\section*{Dominant pole of a driven and loaded distributed $RC$ line}

\subsection*{1. Premises and conventions}

A gate driving a wire is represented by a linear circuit that rests on three premises.
\begin{enumerate}
\item The wire occupies $0\le z\le L$. Per unit length it has a constant resistance $r>0$ and a constant capacitance $c>0$ to an ideal ground. It has no inductance and no leakage. Its totals are $R=rL$ and $C=cL$.
\item The driver is an ideal voltage source $u(t)$ in series with a resistance $aR$, attached at $z=0$. The load is a capacitance $bC$ between $z=L$ and ground. The numbers $a\ge0$ and $b\ge0$ are constant.
\item Wire and load are uncharged before $t=0$. At $t=0$ the source steps from zero to $V_0>0$.
\end{enumerate}
The voltage $v$ is measured against ground, and the current $I$ is counted positive towards the load. The far-end voltage is written $v_L$. A pole at the complex frequency $s$ corresponds to a time dependence $e^{st}$, and the \emph{dominant pole} is the pole of the transfer function with the largest real part.

\begin{quote}
\textbf{Predict.} Apply Ohm's law and charge conservation to a short slice of wire. What equation does $v$ obey, and which combination of $R$ and $C$ is its unit of time?
\end{quote}

\subsection*{2. The line equation and its end conditions}

Across a slice of length $dz$ the voltage drops by $I\,r\,dz$. The current entering the slice exceeds the current leaving it by the charging current $c\,dz\,\partial v/\partial t$. Hence
\begin{equation}
\frac{\partial v}{\partial z}=-rI,\qquad
\frac{\partial I}{\partial z}=-c\,\frac{\partial v}{\partial t}.
\end{equation}
Differentiating the first relation and inserting the second gives $\partial^2v/\partial z^2=rc\,\partial v/\partial t$. Since $rcL^2=RC$, the scaled variables $\xi=z/L$ and $\tau=t/(RC)$ turn this into
\begin{equation}
\frac{\partial^2v}{\partial\xi^2}=\frac{\partial v}{\partial\tau},
\qquad I=-\frac1R\,\frac{\partial v}{\partial\xi}.
\label{eq:line}
\end{equation}
This is a diffusion equation with time unit $RC$.

At the near end the source resistance takes the voltage $aRI$, so $v=u-aRI$. At the far end the line current charges the load, so $I=bC\,\partial v/\partial t=(b/R)\,\partial v/\partial\tau$. With the current from \eqref{eq:line} these conditions read
\begin{equation}
v-a\,\frac{\partial v}{\partial\xi}=u\quad(\xi=0),\qquad
\frac{\partial v}{\partial\xi}+b\,\frac{\partial v}{\partial\tau}=0\quad(\xi=1).
\label{eq:ends}
\end{equation}

\begin{quote}
\textbf{Predict.} A Laplace transform leaves an ordinary differential equation in $\xi$. From which end should its solution be built so that a single unknown amplitude remains?
\end{quote}

\subsection*{3. The transfer function}

Define $V(\xi,p)=\int_0^\infty v\,e^{-p\tau}\,d\tau$, and define $U(p)$ from $u$ in the same way. The identity $p\tau=st$ fixes $p=sRC$. Because the initial charge is zero, each derivative with respect to $\tau$ becomes a factor $p$. With a prime for $\partial/\partial\xi$, equations \eqref{eq:line} and \eqref{eq:ends} become
\begin{equation}
V''=pV,\qquad V(0)-aV'(0)=U,\qquad V'(1)=-bp\,V(1).
\label{eq:bvp}
\end{equation}
The far-end condition contains no source, so it fixes the shape of the solution up to a factor. Put $q^2=p$ and
\begin{equation}
\varphi(\xi)=\cosh[q(1-\xi)]+bq\sinh[q(1-\xi)].
\end{equation}
This function obeys $\varphi''=p\varphi$, $\varphi(1)=1$ and $\varphi'(1)=-bp$. A solution of a linear second-order equation is determined by its value and slope at one point, so $V(\xi)=V(1)\,\varphi(\xi)$. At the near end
\begin{equation}
\varphi(0)=\cosh q+bq\sinh q,\qquad
\varphi'(0)=-q\sinh q-bq^2\cosh q .
\end{equation}
The near-end condition in \eqref{eq:bvp} is $V(1)\,[\varphi(0)-a\varphi'(0)]=U$. The transfer function is therefore $V(1)/U=1/D(p)$, where
\begin{equation}
D(p)=\varphi(0)-a\varphi'(0)=(1+abq^2)\cosh q+(a+b)\,q\sinh q .
\label{eq:D}
\end{equation}
The right side is even in $q$, so its power series is a series in $p$ that converges for every $p$. Thus $D$ is an entire function with $D(0)=1$, and the poles of the transfer function are the zeros of $D$. Interchanging $a$ and $b$ leaves $D$, and with it the far-end response, unchanged.

\begin{quote}
\textbf{Predict.} Can a zero of $D$ have an imaginary part, or a positive real part? Try multiplying $\varphi''=p\varphi$ by the complex conjugate of $\varphi$ and integrating along the line.
\end{quote}

\subsection*{4. The poles are real and negative}

Let $p$ be a zero of $D$. By \eqref{eq:D}, $\varphi(0)=a\varphi'(0)$. With a bar for the complex conjugate, integration by parts gives
\begin{equation}
p\int_0^1|\varphi|^2d\xi
=\Big[\bar\varphi\,\varphi'\Big]_0^1-\int_0^1|\varphi'|^2d\xi .
\end{equation}
The end conditions make the bracket equal to $-bp\,|\varphi(1)|^2-a\,|\varphi'(0)|^2$. Collecting the terms that contain $p$ yields
\begin{equation}
p=-\,\frac{\int_0^1|\varphi'|^2d\xi+a\,|\varphi'(0)|^2}
{\int_0^1|\varphi|^2d\xi+b\,|\varphi(1)|^2}.
\end{equation}
The numerator of the fraction is real and not negative. The denominator is positive, because $\varphi$ is continuous and $\varphi(1)=1$. Hence $p$ is real and $p\le0$, and $D(0)=1$ excludes $p=0$. Every pole can therefore be written as
\begin{equation}
p=-x^2,\qquad s=-\frac{x^2}{RC},\qquad x>0 .
\label{eq:poles}
\end{equation}

\begin{quote}
\textbf{Predict.} Put $q=\mathrm{i}x$ in \eqref{eq:D}. What real equation results? Under what condition on $a$ and $b$ can it be solved for $x\tan x$?
\end{quote}

\subsection*{5. The pole equation and its roots}

For $q=\mathrm{i}x$ we have $\cosh q=\cos x$ and $q\sinh q=-x\sin x$. The poles belong to the positive roots of
\begin{equation}
f(x)\equiv D(-x^2)=(1-abx^2)\cos x-(a+b)\,x\sin x=0 .
\label{eq:f}
\end{equation}
Suppose first that $a+b>0$. At a positive $x$ with $\cos x=0$ we would have $|f|=(a+b)x\ne0$, so no root has a vanishing cosine. Division by $(a+b)\cos x$ then loses no root and gives
\begin{equation}
x\tan x=\frac{1-abx^2}{a+b}\qquad(a+b>0).
\label{eq:tan}
\end{equation}
For $a=b=0$ this division is not allowed, and \eqref{eq:f} itself reduces to $\cos x=0$.

Both cases can be treated together. Multiplying out shows that $f$ is the real part of $(1+\mathrm{i}ax)(1+\mathrm{i}bx)\,e^{\mathrm{i}x}$. Writing each factor in polar form, with the principal branch of the arctangent, gives $f=M\cos\theta$, where
\begin{equation}
M(x)=\sqrt{1+a^2x^2}\,\sqrt{1+b^2x^2},\qquad
\theta(x)=x+\arctan ax+\arctan bx .
\end{equation}
Since $M\ge1$, the roots are the points at which $\theta$ is an odd multiple of $\pi/2$. The phase starts at $\theta(0)=0$ and has the slope
\begin{equation}
\frac{d\theta}{dx}=1+\frac{a}{1+a^2x^2}+\frac{b}{1+b^2x^2}\ge1 .
\label{eq:slope}
\end{equation}
It therefore passes each positive value once. The roots form an increasing sequence $x_1<x_2<\dots$, fixed by
\begin{equation}
x_n+\arctan ax_n+\arctan bx_n=\left(n-\tfrac12\right)\pi,
\qquad n=1,2,\dots
\label{eq:phase}
\end{equation}
By \eqref{eq:poles} the smallest root gives the dominant pole. Because $\theta(x)\ge x$, this root lies in $0<x_1\le\pi/2$. At fixed $x>0$ the phase grows with $a$ and with $b$, so raising either of them lowers $x_1$ and moves the dominant pole towards the origin.

\begin{quote}
\textbf{Predict.} Can some choice of driver and load bring the second pole close to the first? Use the way the slope \eqref{eq:slope} changes with $x$.
\end{quote}

The slope does not increase with $x$. The ratio $\theta(x)/x$ is the mean of the slope over the interval from $0$ to $x$, so it does not increase either. Thus $\theta(x_n)/x_n\le\theta(x_1)/x_1$, and \eqref{eq:phase} turns this into
\begin{equation}
x_n\ge(2n-1)\,x_1 .
\label{eq:gap}
\end{equation}
For every driver and load allowed by the premises, the second pole is at least nine times as far from the origin as the first.

\begin{quote}
\textbf{Predict.} The step has the transform $U=V_0/p$. Which singularities contribute to $v_L$, and what must be shown before the inverse transform may be replaced by a sum of residues?
\end{quote}

\subsection*{6. The step response}

The Laplace inversion formula, taken along a line $\mathrm{Re}\,p=\gamma>0$, reads
\begin{equation}
\frac{v_L}{V_0}=\frac{1}{2\pi\mathrm{i}}
\int_{\gamma-\mathrm{i}\infty}^{\gamma+\mathrm{i}\infty}
\frac{e^{p\tau}}{p\,D(p)}\,dp .
\label{eq:inverse}
\end{equation}
The integrand has poles at $p=0$ and at $p_n=-x_n^2$. By Jordan's lemma, for $\tau>0$ the path may be closed to the left if $1/(pD)$ tends uniformly to zero on a sequence of growing circles. To find such circles, choose $\mathrm{Re}\,q\ge0$ and write \eqref{eq:D} with exponentials:
\begin{equation}
D=\tfrac12(1+aq)(1+bq)\,e^{q}\left(1+\kappa e^{-2q}\right),\qquad
\kappa=\frac{(1-aq)(1-bq)}{(1+aq)(1+bq)} .
\end{equation}
In this half-plane $|1+aq|$, $|1+bq|$ and $|e^q|$ are each at least $1$, and $|\kappa|\le1$. It follows that $|D|\ge\frac12|1+\kappa e^{-2q}|$.

As $|q|$ grows, $\kappa$ tends to $-1$ if one of $a$ and $b$ is zero and the other is not, and to $+1$ otherwise. Take $|q|=(N+\frac12)\pi$ in the first case and $|q|=N\pi$ in the second, with $N$ a large integer. Where $\mathrm{Re}\,q\ge1$, we have $|1+\kappa e^{-2q}|\ge1-e^{-2}>\frac12$. Where $\mathrm{Re}\,q<1$, the difference between $|\mathrm{Im}\,q|$ and $|q|$ tends uniformly to zero as $N$ grows. There $\kappa e^{-2q}$ approaches the positive number $e^{-2\,\mathrm{Re}\,q}$, and the modulus again exceeds $\frac12$ for large $N$. On these circles $|D|>\frac14$ and $|1/(pD)|<4/|p|$, so \eqref{eq:inverse} equals the sum of its residues.

The residue at $p=0$ is $1/D(0)=1$. At the other poles we need the derivative of $D$. At a root, $\cos\theta=0$ and $\sin\theta=(-1)^{n-1}$, so $df/dx=(-1)^nM\,d\theta/dx$. This does not vanish, and every pole is simple. Since $p=-x^2$, the chain rule gives $p\,dD/dp=\frac12x\,df/dx$, that is,
\begin{equation}
p\,\frac{dD}{dp}\bigg|_{p_n}=\frac{(-1)^n}{2}\,g(x_n),\qquad
g(x)=x\,M(x)\,\frac{d\theta}{dx}.
\end{equation}
The residue at $p_n$ is thus $2(-1)^ne^{-x_n^2\tau}/g(x_n)$. Adding all residues gives, for $t>0$,
\begin{equation}
\frac{v_L}{V_0}=1-\sum_{n=1}^\infty(-1)^{n-1}A_n\,e^{-t/T_n},\qquad
T_n=\frac{RC}{x_n^2},\qquad A_n=\frac{2}{g(x_n)} .
\label{eq:series}
\end{equation}

\begin{quote}
\textbf{Predict.} The first term decays most slowly, but that does not yet compare its size with the others. Can a later amplitude exceed $A_1$? If the series is cut after one term, is the resulting voltage too high or too low?
\end{quote}

\subsection*{7. The smallest root controls late times}

Inserting $M$ and the slope \eqref{eq:slope} into $g$ gives
\begin{equation}
g(x)=xM(x)+\frac{ax}{\sqrt{1+a^2x^2}}\sqrt{1+b^2x^2}
+\frac{bx}{\sqrt{1+b^2x^2}}\sqrt{1+a^2x^2}.
\end{equation}
The first term increases strictly and without bound. Each of the other two is a product of factors that are neither negative nor decreasing, because $y/\sqrt{1+y^2}$ increases with $y$. Hence $A_1>A_2>\dots>0$ and $A_n\to0$.

The exponentials in \eqref{eq:series} also decrease with $n$, so the series alternates and its terms fall strictly to zero. By the Leibniz criterion, the remainder of such a series has the sign of the first omitted term and is smaller in magnitude. Keeping one term therefore gives
\begin{equation}
\frac{v_L}{V_0}=1-A_1e^{-t/T_1}+E(t),\qquad
0<E(t)<A_2\,e^{-t/T_2}.
\label{eq:onepole}
\end{equation}
The one-pole expression $1-A_1e^{-t/T_1}$ lies below the full response. By \eqref{eq:gap}, $1/T_2\ge9/T_1$, so the remainder compares with the retained exponential as
\begin{equation}
\frac{E(t)}{A_1e^{-t/T_1}}<\frac{A_2}{A_1}\,e^{-8t/T_1}<e^{-8t/T_1}.
\label{eq:relative}
\end{equation}
This ratio tends to zero, which proves the result: under premises 1 to 3, for all $a\ge0$ and $b\ge0$,
\begin{equation}
V_0-v_L(t)\sim V_0A_1\,e^{s_1t}\quad(t\to\infty),\qquad
s_1=-\frac{1}{T_1}=-\frac{x_1^2}{RC}.
\label{eq:result}
\end{equation}
Here $\sim$ means that the ratio of the two sides tends to $1$. The number $x_1$ is the smallest positive root of \eqref{eq:f}, or equivalently of \eqref{eq:tan} when $a+b>0$.

For a threshold fraction $0<\eta<1$ with $A_1>1-\eta$, the one-pole expression reaches $\eta$ at the time
\begin{equation}
t_\eta=T_1\ln\frac{A_1}{1-\eta}.
\label{eq:delay}
\end{equation}
Since $E>0$, the full response has already passed $\eta V_0$ at that time. Thus $t_\eta$ is an upper bound on the delay to the first crossing.

\begin{quote}
\textbf{Predict.} The power series of $D$ can be written down without finding any root. What does its linear coefficient say about the time constants $T_n$?
\end{quote}

\subsection*{8. Bounds on the dominant time constant}

Inserting $\cosh q=1+p/2+\dots$ and $q\sinh q=p+\dots$ into \eqref{eq:D} gives
\begin{equation}
D(p)=1+mp+\dots,\qquad m=\tfrac12+a+b+ab .
\end{equation}
By \eqref{eq:D}, $|D|$ is bounded by a constant times $(1+|p|)\,e^{\sqrt{|p|}}$, so $D$ has order at most $\frac12$. Hadamard's factorisation theorem states that an entire function of order below $1$, with the value $1$ at the origin, is the product of the factors $1-p/p_n$ over its zeros. Comparing the linear terms of $D=\prod_n(1+p/x_n^2)$ yields
\begin{equation}
\sum_{n=1}^\infty T_n=m\,RC .
\end{equation}
All terms are positive, so $T_1<mRC$. By \eqref{eq:gap}, $T_n\le T_1/(2n-1)^2$, and the sum of $1/(2n-1)^2$ over all $n\ge1$ is $\pi^2/8$. Together these give
\begin{equation}
\frac{8}{\pi^2}\,m\,RC\le T_1<m\,RC .
\label{eq:bracket}
\end{equation}

\begin{quote}
\textbf{Predict.} Take an ideal driver and an open far end, $a=b=0$. Where in the interval \eqref{eq:bracket} does $T_1$ fall, and what happens to it when the wire is made twice as long?
\end{quote}

\subsection*{9. Numerical illustration: ideal driver and open end}

For $a=b=0$ we have $M=1$, $\theta=x$ and $g=x$. Equations \eqref{eq:phase} and \eqref{eq:series} then give
\begin{equation}
x_n=\frac{(2n-1)\pi}{2},\qquad
T_n=\frac{4RC}{(2n-1)^2\pi^2},\qquad
A_n=\frac{4}{(2n-1)\pi}.
\end{equation}
With $m=\frac12$, the time constant $T_1=4RC/\pi^2$ sits at the lower end of \eqref{eq:bracket}. Since $RC=rcL^2$, doubling the length multiplies it by four. The one-pole expression becomes
\begin{equation}
\frac{v_L}{V_0}\approx1-\frac4\pi\exp\left(-\frac{\pi^2t}{4RC}\right).
\label{eq:open}
\end{equation}

Take a model metal line of length 1 mm, with an assumed resistance of 1000 $\Omega$/mm and an assumed capacitance of 200 fF/mm. Its totals are $R=1000\,\Omega$ and $C=200$ fF, so $RC=200$ ps. The dominant pole of this model is $s_1=-12.3\,\mathrm{ns}^{-1}$, with time constant $T_1=81.1$ ps and amplitude $A_1=1.273$. The second term has $T_2=9.01$ ps and $A_2=0.424$.

The table compares $v_L/V_0$ from the series \eqref{eq:series} with the one-pole value \eqref{eq:open}. The series is summed to ten terms; the eleventh term, which bounds the omitted part, is smaller than the last printed digit at each listed time.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t/(RC)$ & $t$ (ps) & series & one pole & difference & $A_2e^{-t/T_2}$ \\
\hline
0.1 & 20 & 0.050695 & 0.005162 & 0.045532 & 0.046065 \\
0.2 & 40 & 0.227688 & 0.222690 & 0.004999 & 0.005000 \\
0.3 & 60 & 0.393196 & 0.392654 & 0.000543 & 0.000543 \\
0.4 & 80 & 0.525513 & 0.525454 & 0.000059 & 0.000059 \\
\hline
\end{tabular}
\end{center}

Each difference is positive and does not exceed the bound in the last column, as \eqref{eq:onepole} requires.

\begin{quote}
\textbf{Predict.} Use \eqref{eq:delay} to estimate when the far end reaches half the step. Does the full series cross this level earlier or later?
\end{quote}

With $\eta=\frac12$ and $A_1=4/\pi$, equation \eqref{eq:delay} gives
\begin{equation}
t_{1/2}=\frac{4RC}{\pi^2}\ln\frac8\pi=0.3788\,RC=75.765\ \mathrm{ps}.
\end{equation}
At this time $e^{-t/T_1}=\pi/8$, and $A_2/A_1=\frac13$. By \eqref{eq:relative} the remainder, as a fraction of the retained exponential, is below $\frac13(\pi/8)^8$, which is 0.019\,\%. Solving the ten-term series for $v_L=V_0/2$ near this estimate gives 75.750 ps. The model line thus reaches half the step 0.015 ps earlier than its dominant pole alone predicts.

The plot below extends the comparison to other drivers and loads: it shows $T_1/(mRC)$, with $x_1$ from \eqref{eq:phase} and $m=\frac12+a+b+ab$, against $a$ for $b=0$, $\frac12$, $1$ and $5$. All curves stay within the bounds \eqref{eq:bracket}, and the curve for $b=0$ tends to the lower one, $8/\pi^2=0.811$, as $a\to0$, which is the case of this section. When the driver resistance or the load capacitance is large compared with that of the wire, $T_1$ approaches $mRC$, so the dominant pole supplies almost the whole sum of the time constants.

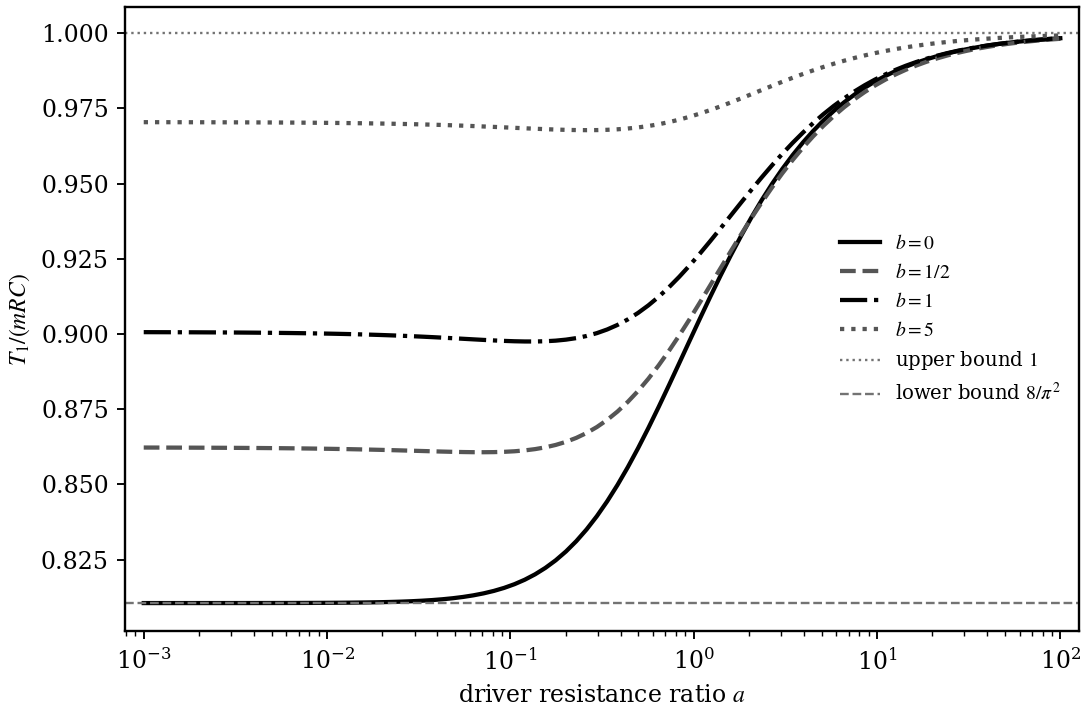

